# How soft must a photon be for the soft-photon formula?

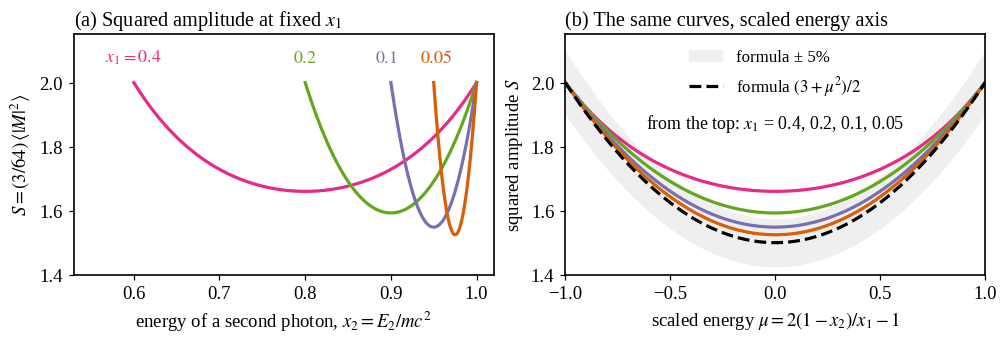

Orthopositronium annihilates into three photons. The solid curves show the lowest-order squared amplitude $S$, averaged over spins and summed over polarizations, for a free electron–positron pair at rest. Photon energies are $x_i=E_i/mc^2$, with $x_1+x_2+x_3=2$. When photon 1 is very soft, $S$ reduces to $(3+\mu^2)/2$, where $\mu$ describes how the other two photons share the remaining energy. Up to what energy $E_1$ does this formula hold within 5% for every sharing?

**Where to read.** In panel (b), the curves depart most from the dashed line at $\mu=0$, where photons 2 and 3 have equal energies. The upper edge of the grey band lies there at $1.05\times1.5=1.575$, between two neighbouring solid curves. Their minima are

- $x_1=0.1$: $S=1.55\pm0.005$
- $x_1=0.2$: $S=1.59\pm0.005$

**Estimate.** Linear interpolation to the band edge gives

$$x_1\approx0.1+0.1\times\frac{1.575-1.55}{1.59-1.55}=0.16 .$$

Shifting both readings up or down together by 0.005 moves the result between 0.150 and 0.175. With $mc^2=511$ keV, the limit is

$$E_1\approx 83\ \text{keV},\quad\text{reading range }77\text{ to }89\ \text{keV}.$$

**Is a straight line good enough?** At $\mu=0$ the other two photons each have energy $1-x_1/2$, whereas the formula sets both to 1. Expanding the full expression in $x_1$ gives $S\approx\frac32+\frac{x_1}{2}$, with a next term of only $-x_1^2/8$. You can test this on the lowest solid curve: its minimum should sit above the dashed one by half its $x_1$. The interpolation error is therefore smaller than the reading error.

**Above the limit.** The formula does not fail everywhere at once. Follow the top curve, $x_1=0.4$ or 204 keV, outward from the centre until it enters the grey band. Beyond that $|\mu|$, the formula is still good to 5%, even for this photon. The reason lies at the ends of the axis: at $\mu=\pm1$ one of the other photons has its maximum energy, all three momenta lie on one line, and $S=2$ whatever the value of $x_1$. The simple formula is exact there.

**The range.** For a free pair at rest, the formula holds within 5% for all $\mu$ from zero up to about 80 keV. In the real atom there is also a lower limit, near 10 keV: binding reduces the photon spectrum by about 5% there, and by 14% at 1 keV.